\section*{Where do the Jacobians in Boltzmann inversion come from, and why is the inversion iterated for a liquid?}

\textbf{Question.} I want to turn equilibrium distributions into potentials for a bead model. For a bond length $r$, a bond angle $\theta$ and a dihedral $\phi$ I have normalised histograms $P(r)$, $P(\theta)$ and $P(\phi)$, and for non-bonded pairs I have the radial distribution function $g(r)$. My first thought was to take $-kT\ln$ of each. Why should the first two be divided by $r^2$ and $\sin\theta$, while the third is left alone? Why is $-kT\ln g$ not the pair potential, and where does the correction $v\to v+kT\ln(g_n/g_{\rm target})$ come from? The system I am after is a liquid precursor for film deposition, with each molecule (tetramethylsilane, say) reduced to a single site. What does the inversion give for a model of that kind?

\bigskip
\textbf{Answer.} Take classical beads in equilibrium at temperature $T$, with $k$ Boltzmann's constant and $\beta=1/kT$. There are no external fields and no rigid constraints. The integral over the Cartesian momenta is then a constant, and the probability density of the Cartesian positions is proportional to $e^{-\beta U}$, where $U$ is the potential energy. For any coordinate $q$, $P(q)\,dq$ is the probability of finding it in an interval $dq$. Bonded potentials are defined up to an additive constant, and pair potentials vanish at infinite separation.

\subsection*{Problem 1. The volume element of a chain}

Four beads at $\mathbf R_1,\dots,\mathbf R_4$ are joined by the bond vectors $\mathbf b_i=\mathbf R_{i+1}-\mathbf R_i$, of lengths $r_i$. Let $\theta_1$ be the angle between $-\mathbf b_1$ and $\mathbf b_2$, let $\theta_2$ be the angle between $-\mathbf b_2$ and $\mathbf b_3$, and let $\phi\in(-\pi,\pi]$ be the dihedral about $\mathbf b_2$. Express the Cartesian volume element in these coordinates.

\textbf{Solution.} The map from the four positions to $(\mathbf R_1,\mathbf b_1,\mathbf b_2,\mathbf b_3)$ is linear and triangular, with unit determinant. For a vector $\mathbf b=r(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ in any orthonormal frame, the derivatives with respect to $r$, $\theta$ and $\phi$ are mutually orthogonal and have lengths $1$, $r$ and $r\sin\theta$. Hence
\begin{equation}\label{eq:sph}
d^3b=r^2\sin\theta\,dr\,d\theta\,d\phi .
\end{equation}

Describe $\mathbf b_1$ in the laboratory frame, with solid angle $\Omega$. Describe $\mathbf b_2$ in a frame whose polar axis is $-\mathbf b_1$, so that its polar angle is $\theta_1$, and call its azimuth $\psi$. Describe $\mathbf b_3$ in a frame whose polar axis is $-\mathbf b_2$, with the azimuth counted from the plane of the first three beads. Its polar angle is then $\theta_2$, and its azimuth defines $\phi$.

Each frame depends on the preceding vectors alone. The Jacobian matrix is therefore block triangular, and its determinant is the product of three factors of the form \eqref{eq:sph}. Changing $\mathbf R_1$, $\Omega$ or $\psi$ moves the chain rigidly and leaves $U$ unchanged. Integrating over them gives the volume $\mathcal V$ of the system and a factor $4\pi\cdot2\pi$, which leaves
\begin{equation}\label{eq:measure}
8\pi^2\mathcal V\;\prod_{i=1}^{3}r_i^2\,dr_i\;\prod_{j=1}^{2}\sin\theta_j\,d\theta_j\;d\phi .
\end{equation}
Every further bead of an unbranched chain adds one more factor \eqref{eq:sph}. Each bond thus carries the weight $r^2$, each angle the weight $\sin\theta$, and each dihedral the weight $1$.

\subsection*{Problem 2. Inverting the bonded distributions}

(a) Let $U$ be a sum of terms, each depending on one internal coordinate. Recover these terms from the histograms. (b) Find the effect of omitting the Jacobians. (c) Show by an example that the premise of (a) cannot be dropped.

\textbf{Solution.} (a) Both $e^{-\beta U}$ and the measure \eqref{eq:measure} are products of functions of one coordinate, so the coordinates are statistically independent. Integrating over all but one of them gives a constant, and
\begin{equation}\label{eq:marg}
P(r)\propto r^2e^{-\beta U_r(r)},\qquad
P(\theta)\propto\sin\theta\,e^{-\beta U_\theta(\theta)},\qquad
P(\phi)\propto e^{-\beta U_\phi(\phi)} .
\end{equation}
Taking logarithms, and absorbing normalisations and units into the additive constants, we obtain
\begin{equation}\label{eq:bonded}
\boxed{\begin{aligned}
U_r(r)&=-kT\ln\frac{P(r)}{r^2},\\
U_\theta(\theta)&=-kT\ln\frac{P(\theta)}{\sin\theta},\\
U_\phi(\phi)&=-kT\ln P(\phi).
\end{aligned}}
\end{equation}

(b) The bare logarithms are $\tilde U_r=U_r-2kT\ln r$ and $\tilde U_\theta=U_\theta-kT\ln\sin\theta$. By \eqref{eq:marg}, a chain governed by these potentials has distributions proportional to $r^2P(r)$ and $\sin\theta\,P(\theta)$: the Jacobian is counted twice.

For a harmonic bond, $U_r=\tfrac12K(r-r_0)^2$, the minimum of $\tilde U_r$ obeys $K(r-r_0)=2kT/r$. The positive root is
\begin{equation}\label{eq:peak}
\tilde r=\tfrac12\left(r_0+\sqrt{r_0^2+8kT/K}\right).
\end{equation}
For a model bond with assumed $r_0=0.4$ nm and $K=5$ eV/nm$^2$ at $T=300$ K, the apparent rest length is $\tilde r=0.424$ nm.

For a free angle, $U_\theta=0$, the histogram is $P(\theta)=\tfrac12\sin\theta$ and $\langle\cos^2\theta\rangle=1/3$. The bare logarithm has a minimum at $\theta=\pi/2$ with curvature $kT$, although no force acts on the angle. A chain governed by it has the distribution $(2/\pi)\sin^2\theta$, for which $\langle\cos^2\theta\rangle=1/4$.

(c) Let the two dihedrals of a five-bead chain enter the energy through the single term $-C\cos(\phi_1-\phi_2)$. Then
\begin{equation}
P(\phi_1)\propto\int_{-\pi}^{\pi}e^{\beta C\cos(\phi_1-\phi_2)}\,d\phi_2=2\pi I_0(\beta C),
\end{equation}
with $I_0$ the modified Bessel function. This does not depend on $\phi_1$, and the same holds for $\phi_2$. Equation \eqref{eq:bonded} returns two constant potentials whatever the value of $C$, so the coupling is lost.

\subsection*{Problem 3. The cavity function}

Consider identical sites with the pair-additive energy $U=\sum_{i<j}v(r_{ij})$, and define the Mayer function
\begin{equation}
f(r)=e^{-\beta v(r)}-1 .
\end{equation}
Assume that $v$ is stable, meaning that the energy per particle is bounded below, and that $|f|$ is integrable over space. Let the fluid be a single homogeneous, isotropic phase of number density $\rho$, described by the grand canonical ensemble in the thermodynamic limit. Relate $-kT\ln g$ to $v$.

\textbf{Solution.} Define $g=\rho^{(2)}/\rho^2$, where $\rho^{(2)}$ is the pair density. The mean number of neighbours of a site in a shell of thickness $dr$ is $4\pi r^2\rho\,g(r)\,dr$. The Jacobian $r^2$ has therefore already been divided out of $g$.

With activity $z$ and grand partition function $\Xi$,
\begin{equation}
\rho^{(2)}(\mathbf r_1,\mathbf r_2)=\frac1\Xi\sum_{N\ge2}\frac{z^N}{(N-2)!}\int e^{-\beta U}\,d^3r_3\cdots d^3r_N .
\end{equation}
Separate from $e^{-\beta U}$ all factors that involve site 1 or site 2. They are $e^{-\beta v(r_{12})}$ and, for each other site $j$, the product $(1+f_{1j})(1+f_{2j})$, where $f_{ij}=f(r_{ij})$. The remaining $M=N-2$ sites carry their own Boltzmann factor and the weight $z^M/M!$, so the sum over them is a grand canonical average. The same step with one site gives the density:
\begin{equation}
\begin{aligned}
\rho^{(2)}&=z^2e^{-\beta v(r_{12})}\Big\langle\prod_j(1+f_{1j})(1+f_{2j})\Big\rangle,\\
\rho&=z\,\Big\langle\prod_j(1+f_{1j})\Big\rangle .
\end{aligned}
\end{equation}
In these averages $\mathbf r_1$ and $\mathbf r_2$ are fixed points, and $j$ runs over the sites of the undisturbed fluid. The activity cancels from $\rho^{(2)}/\rho^2$, leaving
\begin{equation}\label{eq:y}
g(r)=e^{-\beta v(r)}\,y(r),\qquad
y(r_{12})=\frac{\big\langle\prod_j(1+f_{1j})(1+f_{2j})\big\rangle}{\big\langle\prod_j(1+f_{1j})\big\rangle^2}.
\end{equation}
This defines the cavity function $y$. Wherever $g>0$,
\begin{equation}\label{eq:pmf}
\boxed{-kT\ln g(r)=v(r)-kT\ln y(r).}
\end{equation}
The direct inversion is thus the sum of the pair potential and an indirect term. By \eqref{eq:y}, that term is the excess free energy of coupling two sites at separation $r$ to the surrounding fluid, less the value for two isolated sites. No expansion in the density has been used.

\subsection*{Problem 4. The low-density limit}

Expand $y$ to first order in $\rho$, and find when the direct inversion returns $v$.

\textbf{Solution.} For a stable potential with integrable $|f|$, the density series of the correlation functions converge at sufficiently small $\rho$, by the theorems of Ruelle and of Lebowitz and Penrose. Take $\rho$ in that range. For an integrable function $u$, multiplying out the product gives
\begin{equation}
\Big\langle\prod_j\big[1+u(\mathbf r_j)\big]\Big\rangle
=1+\rho\int u\,d^3r+O(\rho^2),
\end{equation}
because the terms with two or more factors $u$ are weighted with the pair density or a higher one.

In the numerator of \eqref{eq:y} we have $u=f_{13}+f_{23}+f_{13}f_{23}$, with $\mathbf r_3$ the integration variable. In the denominator we have $u=f_{13}$. Therefore
\begin{equation}
y=\frac{1+2\rho\int f\,d^3r+\rho\int f_{13}f_{23}\,d^3r_3+O(\rho^2)}{1+2\rho\int f\,d^3r+O(\rho^2)} .
\end{equation}
The terms with a single Mayer function cancel. With a star between functions denoting the three-dimensional convolution,
\begin{equation}\label{eq:y1}
y(r)=1+\rho\,Y(r)+O(\rho^2),\qquad
Y(r_{12})=\int f_{13}f_{23}\,d^3r_3=(f*f)(r_{12}).
\end{equation}
Inserting this in \eqref{eq:pmf} gives
\begin{equation}\label{eq:low}
\boxed{-kT\ln g(r)=v(r)-kT\rho\,Y(r)+O(\rho^2).}
\end{equation}

The direct inversion tends to $v$ as $\rho\to0$. To see that the limit is needed, note that $f$ is bounded and integrable, hence square integrable. Then $Y$ is continuous, and $Y(0)=\int f^2d^3r$ is positive for any interacting fluid. If $v$ is finite for $r>0$, there is consequently a range of separations in which the inversion has a non-zero error linear in $\rho$. For a potential with a hard core, $g$ vanishes inside the core, and $Y$ has to be evaluated outside it.

\subsection*{Problem 5. Evaluating the convolution}

(a) Reduce the convolution of two radial functions $F$ and $G$ to one-dimensional integrals. (b) Evaluate it for two step functions. (c) Apply the result to hard spheres of diameter $\sigma$.

\textbf{Solution.} (a) Let the integration point lie at distances $s$ and $t$ from two centres a distance $r$ apart, and let $\gamma$ be its polar angle at the first centre. From $t^2=r^2+s^2-2rs\cos\gamma$ we get $t\,dt=rs\sin\gamma\,d\gamma$ at fixed $s$. The volume element $2\pi s^2\sin\gamma\,d\gamma\,ds$ becomes $(2\pi/r)\,st\,ds\,dt$, with $t$ running from $|r-s|$ to $r+s$. Hence
\begin{equation}\label{eq:conv}
\begin{aligned}
(F*G)(r)&=\frac{2\pi}{r}\int_0^\infty s\,F(s)\,\big[Q_G(r+s)-Q_G(|r-s|)\big]\,ds,\\
Q_G(t)&=\int_0^t t'\,G(t')\,dt' .
\end{aligned}
\end{equation}

(b) Let $\chi_a(r)$ equal $1$ for $r<a$ and $0$ otherwise. Then $\chi_a*\chi_b$ is the volume $V_{ab}(r)$ common to two balls of radii $a$ and $b$. For $|a-b|\le r\le a+b$ this region consists of two caps. The cap of the first ball has height $H=a-(r^2+a^2-b^2)/2r$ and volume $\pi H^2(3a-H)/3$, and the other cap follows by exchanging $a$ and $b$. Their sum is
\begin{equation}\label{eq:lens}
V_{ab}(r)=\frac{\pi(a+b-r)^2\,\big[r^2+2r(a+b)-3(a-b)^2\big]}{12\,r},
\end{equation}
and $V_{ab}=0$ for $r>a+b$.

(c) For hard spheres $f=-\chi_\sigma$, so $Y=V_{\sigma\sigma}$. In the range $\sigma<r<2\sigma$, where $v=0$, equation \eqref{eq:low} gives
\begin{equation}
-kT\ln g(r)=-kT\rho\,\frac{\pi}{12}(2\sigma-r)^2(4\sigma+r)+O(\rho^2).
\end{equation}
The inversion produces an attractive well for a fluid that has no attraction. To first order its depth at contact is $\tfrac52\eta\,kT$, where $\eta=\pi\rho\sigma^3/6$ is the packing fraction. The well arises because the regions that two close spheres forbid to a third one overlap, which leaves more volume to the rest of the fluid.

\subsection*{Problem 6. The iterative update}

A target $g_{\rm t}$ is produced at given $\rho$ and $T$ by an unknown pair potential $v_{\rm t}$, with cavity function $y_{\rm t}$. (a) Construct an iteration for $v_{\rm t}$ from \eqref{eq:pmf} and identify its fixed points. (b) Find the error after $n$ steps at low density. Assume that $v_{\rm t}$ and all iterates meet the conditions of Problem 3.

\textbf{Solution.} (a) Equation \eqref{eq:pmf} says that
\begin{equation}\label{eq:true}
v_{\rm t}=-kT\ln g_{\rm t}+kT\ln y_{\rm t},
\end{equation}
in which $y_{\rm t}$ is unknown. Replacing it by its low-density limit $1$ gives the starting potential $v_0=-kT\ln g_{\rm t}$. Where $g_{\rm t}=0$, all iterates are set to $+\infty$.

Now let a trial potential $v_n$ produce the distribution $g_n$ at the same $\rho$ and $T$. Its cavity function is known, since $kT\ln y_n=v_n+kT\ln g_n$. Using $y_n$ in place of $y_{\rm t}$ in \eqref{eq:true} defines the next potential:
\begin{equation}\label{eq:ibi}
\boxed{v_{n+1}(r)=v_n(r)+kT\ln\frac{g_n(r)}{g_{\rm t}(r)}.}
\end{equation}
The potential is raised where the trial fluid has too many pairs and lowered where it has too few. It is left unchanged if and only if $g_n=g_{\rm t}$. By Henderson's uniqueness theorem, two classical pair-additive fluids with the same $g$ at the same $\rho$ and $T$ have pair potentials that differ by at most a constant. The condition at infinity fixes this constant, so a fixed point is $v_{\rm t}$ itself.

(b) Define the error $\delta_n=\beta(v_n-v_{\rm t})$ outside any hard core. Subtracting \eqref{eq:true} from the definitions of $v_0$ and $v_{n+1}$ gives
\begin{equation}\label{eq:err}
\delta_0=-\ln y_{\rm t},\qquad \delta_{n+1}=\ln y_n-\ln y_{\rm t}.
\end{equation}
Let $f$ and $Y$ belong to $v_{\rm t}$. The Mayer function of $v_n$ is
\begin{equation}
f_n=f+e^{-\beta v_{\rm t}}\big(e^{-\delta_n}-1\big)=f-e^{-\beta v_{\rm t}}\delta_n+O(\delta_n^2).
\end{equation}
By \eqref{eq:y1}, the part of $\ln y_n-\ln y_{\rm t}$ with one explicit power of $\rho$ is $\rho\,(f_n*f_n-f*f)$. Either factor of the convolution can change, which gives a factor 2. The higher coefficients of the density series are integrals of products of Mayer functions, so each of them changes by an amount of order $\delta_n$. Thus
\begin{equation}\label{eq:lin}
\delta_{n+1}=-2\rho\,f*\big(e^{-\beta v_{\rm t}}\delta_n\big)+O(\rho\,\delta_n^2)+O(\rho^2\delta_n).
\end{equation}
Starting from \eqref{eq:err}, the first two errors are
\begin{equation}\label{eq:d01}
\delta_0=-\rho\,Y+O(\rho^2),\qquad
\delta_1=2\rho^2\,f*\big(e^{-\beta v_{\rm t}}Y\big)+O(\rho^3).
\end{equation}
Induction with \eqref{eq:lin} gives $\delta_n=O(\rho^{n+1})$ at fixed $n$ as $\rho\to0$. In the range of the density series, each update removes one more order in $\rho$ from the error.

\subsection*{Problem 7. A single-site precursor model: the vapour}

Represent each molecule of the precursor by one site, with the square-well potential
\begin{equation}
v_{\rm t}(r)=\begin{cases}\infty,&r<\sigma,\\-\varepsilon,&\sigma<r<\lambda\sigma,\\0,&r>\lambda\sigma.\end{cases}
\end{equation}
The parameters $\sigma=0.55$ nm, $\lambda=1.5$ and $\varepsilon=25$ meV are assumed, and the results belong to this model and not to a particular compound. At $T=300$ K and the vapour density $\rho_{\rm v}=0.04$ nm$^{-3}$, find the leading terms of the errors of $v_0$ and $v_1$.

\textbf{Solution.} A single site has no bonded coordinates, so the one Jacobian to remove is the shell factor $4\pi r^2$ in the definition of $g$. Here $kT=25.9$ meV, and the Mayer function in the well is $\Delta=e^{\beta\varepsilon}-1=1.63$. For all $r$,
\begin{equation}\label{eq:fsw}
f=-(1+\Delta)\,\chi_\sigma+\Delta\,\chi_{\lambda\sigma}.
\end{equation}
The convolution is bilinear, so
\begin{equation}\label{eq:Ysw}
Y=(1+\Delta)^2\,V_{\sigma,\sigma}-2\Delta(1+\Delta)\,V_{\sigma,\lambda\sigma}+\Delta^2\,V_{\lambda\sigma,\lambda\sigma}.
\end{equation}
Since $\lambda<2$, the condition $r\ge|a-b|$ of \eqref{eq:lens} holds for all three terms at every $r\ge\sigma$. The function $Y$ vanishes beyond $2\lambda\sigma$.

For the error after one update, use \eqref{eq:conv} with $G=f$ and $F=e^{-\beta v_{\rm t}}Y$. Equation \eqref{eq:fsw} gives
\begin{equation}
Q_f(t)=-\tfrac12(1+\Delta)\min(t,\sigma)^2+\tfrac12\Delta\,\min(t,\lambda\sigma)^2 ,
\end{equation}
and the leading term in \eqref{eq:d01} becomes
\begin{equation}\label{eq:d1sw}
\delta_1(r)=\frac{4\pi\rho^2}{r}\int_\sigma^{2\lambda\sigma}s\,e^{-\beta v_{\rm t}(s)}\,Y(s)\,\big[Q_f(r+s)-Q_f(|r-s|)\big]\,ds .
\end{equation}
The table lists $Y$ from \eqref{eq:Ysw}, the leading term $-kT\rho_{\rm v}Y$ of $v_0-v_{\rm t}$, and the leading term of $v_1-v_{\rm t}$ from numerical integration of \eqref{eq:d1sw}. The first row refers to the limit from outside the core.

\begin{center}
\begin{tabular}{cccc}
\hline
$r/\sigma$ & $Y/\sigma^3$ & $v_0-v_{\rm t}$ (meV) & $v_1-v_{\rm t}$ (meV)\\
\hline
$1$ & $2.02$ & $-0.347$ & $0.0448$\\
$3/2$ & $0.760$ & $-0.131$ & $0.0382$\\
$2$ & $1.85$ & $-0.318$ & $0.0274$\\
$5/2$ & $1.48$ & $-0.254$ & $0.0190$\\
\hline
\end{tabular}
\end{center}

At all four separations the direct inversion lies below the true potential. The last two rows are outside the well, so $v_0$ has an attractive tail where $v_{\rm t}$ is zero. In each row the leading error after one update is smaller in magnitude than that before it.

The spurious attraction of the direct inversion weakens from contact towards the edge of the well, is deepest outside the well, between $2\sigma$ and $5\sigma/2$, and ends at $2\lambda\sigma$. The figure shows this leading term, $-kT\rho_{\rm v}Y$, together with the leading term of $v_1-v_{\rm t}$ from \eqref{eq:d1sw}, for the vapour at $T=300$ K and $\rho_{\rm v}=0.04$ nm$^{-3}$. One update removes most of the spurious attraction and leaves a small error that reaches beyond $2\lambda\sigma$.

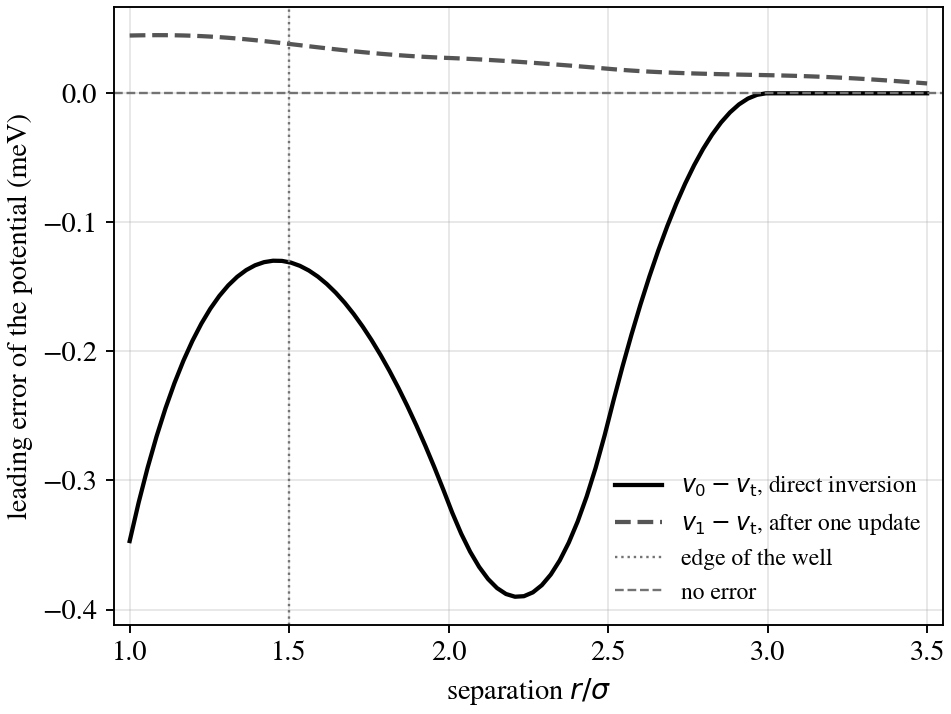

\subsection*{Problem 8. The same model as a liquid}

Take the model of Problem 7 to be a homogeneous liquid at the same temperature and the density $\rho_{\rm l}=4.5$ nm$^{-3}$. Use no density expansion of $y$. (a) Show that $v_0$ has the correct step at the edge of the well. (b) Compare the second virial coefficients of $v_0$ and $v_{\rm t}$, given the made-up reading $S_0=\rho_{\rm l}kT\kappa_T=0.1$, where $\kappa_T$ is the isothermal compressibility. (c) Carry out one update at $r=5\sigma/4$, given the made-up readings $g_{\rm t}=1.4$ for the target and $g_0=1.3$ for the fluid governed by $v_0$.

\textbf{Solution.} (a) The product in the numerator of \eqref{eq:y} is bounded, because the hard cores limit the number of sites within range of the two fixed points. As one point is moved, the product jumps when a site lies at distance $\sigma$ or $\lambda\sigma$ from it, and at any given position such configurations have probability zero. By dominated convergence $y_{\rm t}$ is continuous. Equation \eqref{eq:y} then gives
\begin{equation}
\frac{g_{\rm t}(\lambda\sigma^-)}{g_{\rm t}(\lambda\sigma^+)}=e^{\beta\varepsilon}=2.63,\qquad
v_0(\lambda\sigma^+)-v_0(\lambda\sigma^-)=\varepsilon .
\end{equation}
The direct inversion reproduces the step at liquid density, and its error $-kT\ln y_{\rm t}$ is a continuous function of $r$.

(b) The second virial coefficient of a potential is $B_2[v]=-\tfrac12\int f\,d^3r$, and the pressure $p$ of its dilute gas obeys $\beta p/\rho=1+B_2\rho+O(\rho^2)$. From \eqref{eq:fsw},
\begin{equation}
B_2[v_{\rm t}]=\frac{2\pi\sigma^3}{3}\big[1-(\lambda^3-1)\Delta\big]=-1.00\ \text{nm}^3 .
\end{equation}
The Mayer function of $v_0=-kT\ln g_{\rm t}$ is $g_{\rm t}-1$. For a homogeneous phase in which this function is integrable, the compressibility equation reads $S_0=1+\rho\int(g_{\rm t}-1)\,d^3r$. Therefore
\begin{equation}\label{eq:B2inv}
B_2[v_0]=-\frac12\int(g_{\rm t}-1)\,d^3r=\frac{1-S_0}{2\rho},
\end{equation}
where $\rho$ and $S_0$ belong to the state in which the target was taken.

For a dilute target, $1/S_0=\beta\,\partial p/\partial\rho=1+2B_2[v_{\rm t}]\rho+O(\rho^2)$. Equation \eqref{eq:B2inv} then tends to $B_2[v_{\rm t}]$ as $\rho\to0$, in agreement with \eqref{eq:low}. For the liquid target it gives
\begin{equation}
B_2[v_0]=0.100\ \text{nm}^3 ,
\end{equation}
which has the opposite sign to $B_2[v_{\rm t}]$. This reversal holds for any reading with $0<S_0<1$, because \eqref{eq:B2inv} then confines $B_2[v_0]$ between zero and $1/2\rho_{\rm l}=0.111$ nm$^3$.

If the potential inverted from the liquid is used for the vapour of Problem 7, it gives $\beta p/\rho=1.004$ to first order in $\rho_{\rm v}$, whereas the true potential gives $0.960$. The first pressure is above that of the ideal gas and the second is below it.

(c) The separation $5\sigma/4$ lies inside the well, where $v_{\rm t}=-25$ meV. The target reading gives
\begin{equation}
v_0=-kT\ln g_{\rm t}=-8.70\ \text{meV},\qquad
y_{\rm t}=g_{\rm t}\,e^{-\beta\varepsilon}=0.532.
\end{equation}
The difference between $v_0$ and $v_{\rm t}$ is the indirect term of \eqref{eq:pmf}, $-kT\ln y_{\rm t}=16.3$ meV. The trial fluid has too few pairs at this separation, since $g_0<g_{\rm t}$, so the update \eqref{eq:ibi} lowers the potential:
\begin{equation}
v_1=v_0+kT\ln\frac{g_0}{g_{\rm t}}=-10.6\ \text{meV}.
\end{equation}
For these readings $v_1$ lies between $v_0$ and $v_{\rm t}$. By \eqref{eq:err}, its remaining error is $kT\ln(y_0/y_{\rm t})=14.4$ meV, the difference between the indirect terms of the target liquid and the trial liquid.